Comment 1. At the claim: which polynomial, which operator.

Angular momentum l is measured in units of ħ, X = l(l+1), u = cos θ = z/r, and P_k is the Legendre polynomial. The shell consists of the states R(r)Y_lm with m = −l, …, l, one integer l and one normalised radial function R. Write ⟨r^k⟩ for the mean of r^k in R, assumed finite. The polynomials carry integer prefactors:

p₂ = 3z² − r² = 2r²P₂(u)
p₄ = 35z⁴ − 30r²z² + 3r⁴ = 8r⁴P₄(u)
p₆ = 231z⁶ − 315r²z⁴ + 105r⁴z² − 5r⁶ = 16r⁶P₆(u)

So p_k = c_k r^k P_k with c₂ = 2, c₄ = 8, c₆ = 16. The operators are

O₂₀ = 3l_z² − X
O₄₀ = 35l_z⁴ − (30X − 25)l_z² + 3X² − 6X
O₆₀ = 231l_z⁶ − (315X − 735)l_z⁴ + (105X² − 525X + 294)l_z² − 5X³ + 40X² − 60X

Between any two states of the shell, for l ≥ k/2, the claim is p_k = θ_k⟨r^k⟩O_k0, where θ₂ = α, θ₄ = β, θ₆ = γ and

α = −2/[(2l−1)(2l+3)]
β = 6/[(2l−3)(2l−1)(2l+3)(2l+5)]
γ = −20/[(2l−5)(2l−3)(2l−1)(2l+3)(2l+5)(2l+7)]

If r^k P_k itself stands on the left, the factor is θ_k/c_k. For instance, r²P₂ goes with α/2.

Comment 2. At "replace z by l_z": where the extra terms come from.

Putting l_z for z and X for r² in p₄ misses the terms 25l_z² − 6X. They follow from the demand that O₄₀ be the axial component of a rank-4 tensor. An operator A of rank k satisfies

Σ_i [l_i, [l_i, A]] = k(k+1)A.

Let A = f(l_z) and l_± = l_x ± i l_y. The z term vanishes, and the other two terms equal half of [l₊,[l₋,A]] + [l₋,[l₊,A]]. On |m⟩ the product l₋l₊ has the value X − m(m+1), and l₊l₋ has the value X − m(m−1). The condition becomes Df = k(k+1)f with

(Df)(m) = [X − m(m+1)][f(m) − f(m+1)] + [X − m(m−1)][f(m) − f(m−1)].

On powers of m this gives

D 1 = 0
D m² = 6m² − 2X
D m⁴ = 20m⁴ + (10 − 12X)m² − 2X
D m⁶ = 42m⁶ + (70 − 30X)m⁴ + (14 − 30X)m² − 2X

For k = 2, m² − X/3 solves the condition, and 3 times it is O₂₀.

For k = 4, set f = m⁴ + bm² + c. Comparing powers gives 20b = 10 − 12X + 6b and 20c = −2X(1 + b). Hence b = (5 − 6X)/7 and c = (3X² − 6X)/35, and 35f is O₄₀.

For k = 6, set f = m⁶ + bm⁴ + cm² + d. Then

42b = 70 − 30X + 20b, so b = (35 − 15X)/11
42c = 14 − 30X + (10 − 12X)b + 6c, so c = (5X² − 25X + 14)/11
42d = −2X(1 + b + c), so d = −(5X³ − 40X² + 60X)/231

and 231f is O₆₀.

Comment 3. First derivation, first half: why the two sides are proportional.

Each l_i is a first-order differential operator in the angles, so its commutator with multiplication by a function g is multiplication by l_i g. Applying this twice and summing gives

Σ_i [l_i, [l_i, P_k(u)]] = l²P_k(u) = k(k+1)P_k(u).

The projector onto the shell commutes with every l_i, so the projected operator obeys the same equation. It is diagonal in m, because P_k(u) does not depend on the azimuth φ. Its elements

F_k(m) = ⟨lm|c_k P_k(u)|lm⟩

therefore satisfy DF_k = k(k+1)F_k.

This equation has one solution up to a factor. At m = l the first bracket of D is zero, so f(l) fixes f(l−1). At each lower m the equation gives f(m−1), since its coefficient X − m(m−1) = (l+m)(l−m+1) is nonzero for m > −l. Both F_k and O_k0 are solutions, so F_k(m) = θ_k O_k0(m) for every m, provided O_k0(l) ≠ 0. One value of m then determines θ_k.

Comment 4. First derivation, second half: the state m = l.

Here |Y_ll|² is proportional to (1 − u²)^l. Let I_n be the integral of u^(2n)(1 − u²)^l over −1 ≤ u ≤ 1. One integration by parts gives

I_n = (2n−1)/(2l+2) · (I_(n−1) − I_n), so I_n = (2n−1)/(2l+2n+1) · I_(n−1).

The means in this state are

⟨u²⟩ = 1/(2l+3)
⟨u⁴⟩ = 3/[(2l+3)(2l+5)]
⟨u⁶⟩ = 15/[(2l+3)(2l+5)(2l+7)]

Inserted into 2P₂, 8P₄ and 16P₆, over common denominators, they give

F₂(l) = −2l/(2l+3)
F₄(l) = 12l(l−1)/[(2l+3)(2l+5)]
F₆(l) = −40l(l−1)(l−2)/[(2l+3)(2l+5)(2l+7)]

For the last line the numerator, written with s = 2l, is −5s³ + 30s² − 40s = −5s(s−2)(s−4).

On the operator side, setting m = l and X = l(l+1) and factoring gives

O₂₀(l) = l(2l−1)
O₄₀(l) = 2l(l−1)(2l−1)(2l−3)
O₆₀(l) = 2l(l−1)(l−2)(2l−1)(2l−3)(2l−5)

These are nonzero for l ≥ k/2, as Comment 3 required. The integer factors l, l−1, l−2 cancel in the quotients F_k(l)/O_k0(l). What remains is −2, 6 and −20 over the stated products of odd numbers. This completes the first derivation.

The sign of α can be read off here: 3u² − 1 has a negative mean in the state m = l, while 3m² − X is positive there.

Comment 5. Second derivation, first step: turn the operator into an angular density.

This route starts from the operator and asks which function of direction it produces. For any f(m) define

ρ_f(n) = Σ_m f(m)|Y_lm(n)|² = ⟨n|f(l_z)|n⟩, with |n⟩ = Σ_m Y_lm(n)*|lm⟩.

Rotating the direction n is equivalent to rotating the operator. To first order in the angle this says that l_i acting on the density of A gives the density of [l_i, A]. Doing it twice and summing over i gives l²ρ_f = ρ_(Df).

For f = O_k0 the density obeys l²ρ = k(k+1)ρ. It has no φ dependence and is a polynomial in u, so it is a multiple of P_k(u). The multiple follows at the pole u = 1. There Y_lm vanishes for m ≠ 0, and the addition theorem gives |Y_l0|² = (2l+1)/4π. Hence

Σ_m O_k0(m)|Y_lm(n)|² = (2l+1)/(4π) · O_k0(0) · P_k(u).

The pole values come from the constant terms of the operators:

O₂₀(0) = −E₂, E₂ = l(l+1)
O₄₀(0) = 3E₄, E₄ = (l−1)l(l+1)(l+2)
O₆₀(0) = −5E₆, E₆ = (l−2)(l−1)l(l+1)(l+2)(l+3)

Comment 6. Second derivation, second step: proportionality from orthogonality.

On the 2l+1 values of m, D is a real symmetric matrix; the element linking m and m+1 is −[X − m(m+1)]. It sends m^p to p(p+1)m^p plus lower powers. It therefore has polynomial eigenvectors f_p of degree p = 0, …, 2l with distinct eigenvalues p(p+1). They are orthogonal and span all functions of m, and f_k is proportional to O_k0.

The argument of Comment 5 applies to each f_p, so its density is a multiple of P_p(u). Multiply that density by c_k P_k(u) and integrate over the sphere:

Σ_m f_p(m)F_k(m) = 0 for p ≠ k,

by orthogonality of the Legendre polynomials. Thus F_k = θ_k O_k0 again, now without using the one-solution argument of Comment 3. For p = k, the integral of P_k² over the sphere is 4π/(2k+1), and

θ_k Σ_m O_k0(m)² = c_k (2l+1) O_k0(0)/(2k+1).

What is still missing is the sum of squares.

Comment 7. Second derivation, third step: the sum of squares without power sums.

Let Λ_k be the coefficient of l_z^k in O_k0, that is 3, 35 and 231. From

[l₊, f(l_z)] = −l₊ g(l_z), g(m) = f(m+1) − f(m),

each commutator with l₊ takes one finite difference. After k of them (k even) a polynomial of degree k has become a constant, and the result is k! Λ_k l₊^k.

In the product Tr(A†B), commutation with l₋ is the adjoint of commutation with l₊. For a rank-k operator that raises m by q, commuting with l₊ and then with l₋ multiplies it by k(k+1) − q(q+1) = (k−q)(k+q+1). The product of these factors for q = 0, …, k−1 is (2k)!. Therefore

(2k)! Σ_m O_k0(m)² = (k! Λ_k)² Tr(l₋^k l₊^k).

The trace is a sum of products of binomial coefficients, written C(a,b), over m from −l to l−k:

Tr(l₋^k l₊^k) = (k!)² Σ_m C(l−m, k) C(l+m+k, k) = (k!)² C(2l+k+1, 2k+1),

where the last step is Vandermonde's identity. Hence

Σ_m O_k0(m)² = Λ_k² (k!)⁴/(2k)! · C(2l+k+1, 2k+1).

Let Q_k be the product of odd factors in the denominator of θ_k, so Q₂ = (2l−1)(2l+3), and so on. The 2k+1 consecutive integers in the binomial coefficient multiply to 2^k(2l+1)E_k Q_k. The sums become

k = 2: (1/5)(2l+1)E₂Q₂
k = 4: (4/9)(2l+1)E₄Q₄
k = 6: (4/13)(2l+1)E₆Q₆

Insert them in the last equation of Comment 6. The factors 2l+1 and E_k cancel:

θ₂ = 2·(−1)/Q₂ = −2/Q₂
θ₄ = 8·3/(4Q₄) = 6/Q₄
θ₆ = 16·(−5)/(4Q₆) = −20/Q₆

These are α, β and γ. The second derivation is complete.

Comment 8. At the table of values.

For a d electron, l = 2, α = −2/21 and β = 2/63. The sixth-rank operator vanishes there, because the sum of its squares contains the factor l−2.

For an f electron, l = 3,

α = −2/45, β = 2/495, γ = −4/3861.

Comment 9. At "apply this to Ce³⁺": what axial operators already give in a cubic field.

Take a gate insulator of CaF₂ with one Ce³⁺ ion, configuration 4f¹, on an unrelaxed cation site, and leave out spin-orbit coupling. The lattice constant is a = 5.466 Å (compiled value, Råsander 2015). In the fluorite structure the eight neighbouring anions sit at the corners of a cube, at distance d = a√3/4 = 2.37 Å. The model treats them as point charges −e, drops all other charges, and places the 4f electron at r < d. The radial means are assumed: ⟨r⁴⟩ = 0.3 Å⁴ and ⟨r⁶⟩ = 0.4 Å⁶. The energies below are the model's.

Diagonal elements between states |m⟩ keep the φ-independent part of the potential. Its terms have the strength

W_k = e²/(4πε₀) · ⟨r^k⟩/d^(k+1) · 8P_k(1/√3),

because each corner has cos θ = ±1/√3. Since P₂(1/√3) = 0, the second-rank term drops out. The f shell has no element of rank above 6, and odd ranks vanish by parity. Apart from a common shift,

E(m) = W₄ β O₄₀(m)/8 + W₆ γ O₆₀(m)/16,

which gives E(0) = −27 meV and E(±2) = 40 meV.

Cubic symmetry supplies the remaining levels. The f shell splits into a singlet a₂ (xyz), a triplet t₁ containing z(5z² − 3r²), and a triplet t₂ containing z(x² − y²). The state m = 0 belongs to t₁, while xyz and z(x² − y²) are the two real combinations of m = ±2. Since the trace over the shell is zero,

E(t₁) = E(0)
E(a₂) + E(t₂) = 2E(2)
E(a₂) + 3E(t₁) + 3E(t₂) = 0

The solution is E(t₂) = −[3E(0) + 2E(2)]/2 and E(a₂) = 3E(2) + 3E(0)/2. In numbers, t₁ lies at −27 meV, t₂ at 0.64 meV and a₂ at 80 meV. The orbital xyz, whose lobes point at the negative corner charges, is the highest.

The energies of the three levels are plotted against the assumed mean ⟨r⁶⟩, with ⟨r⁴⟩ = 0.3 Å⁴ and a = 5.466 Å held fixed. As ⟨r⁶⟩ grows, a₂ and t₁ rise while t₂ falls. The singlet a₂ stays highest throughout, but t₁ and t₂ change order well above the value ⟨r⁶⟩ = 0.4 Å⁶ used here.

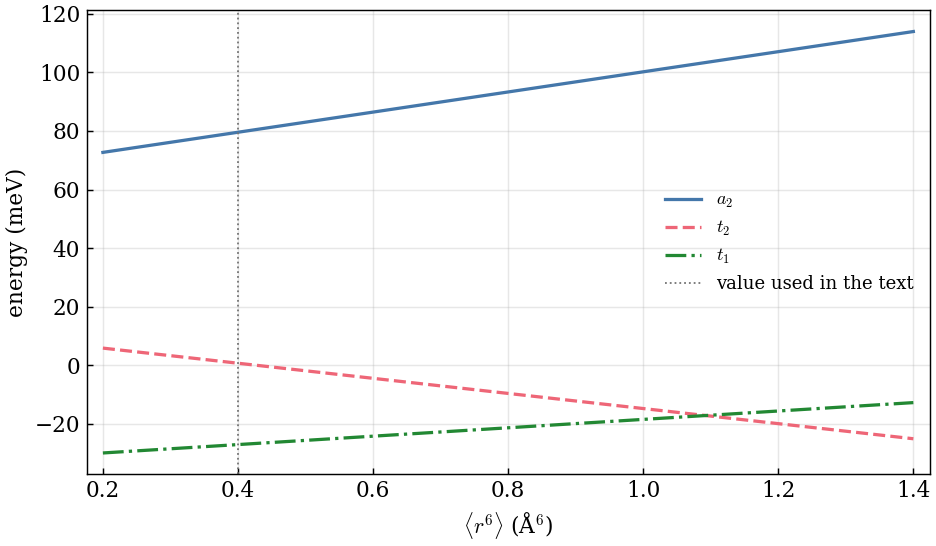

Comment 10. What each derivation assumes.

Both take one integer l ≥ k/2, one radial function and a finite ⟨r^k⟩. Both use the operators O_k0 fixed by the difference equation of Comment 2. Neither involves spin, so the factors hold separately for each spin direction.

The first derivation assumes that the projector onto the shell commutes with l. It also needs the explicit angular density of the one state m = l. Its proportionality rests on the difference equation having a single solution up to a factor.

The second derivation assumes that directions and operators rotate together, the addition theorem at the pole, and the orthogonality of the Legendre polynomials. Its proportionality rests on the completeness of the eigenvectors of D, and its constant on a trace over the whole shell. It does not use the density of the state m = l.